The curves do show that a longer averaging box leaves less ripple in the permittivity $\epsilon$, but only at the same excess length $\delta$. That doesn't mean a four-period box makes you four times safer against a wrong lattice period $a$, because that error enters once per period. Your model slab (not a real material) has $a=5$ bohr. Suppose you take 5.05 bohr instead, 1% too long. A one-period box then has $\delta=0.05$ bohr, but a four-period box has $\delta=0.20$ bohr.

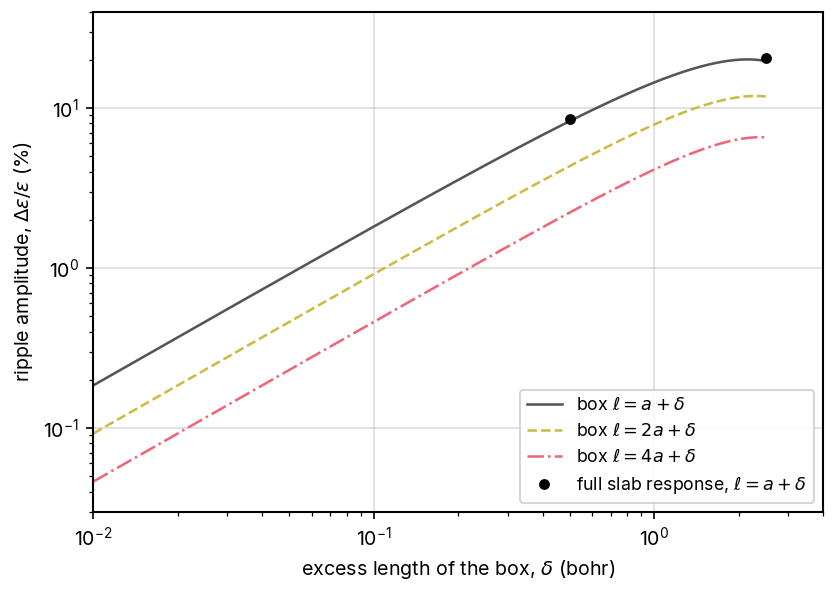

So read the solid curve at 0.05 and the dash-dotted one at 0.20, and compare their heights. The fourfold advantage is gone.

The reason is that whole periods average the field's oscillation away. Only the leftover piece $\delta$ contributes, diluted over the box length $\ell$, so on the straight part of the curves the ripple goes as $\delta/\ell$. Your period error multiplies both by the number of periods.

This also gives you a curve that isn't drawn. For an eight-period box with the same 1% error, $\delta=0.40$ bohr. Read the dash-dotted curve there and halve it, since the box is twice as long. You should land at the height you found before. To reduce this ripple, improve the period; adding more periods won't do it.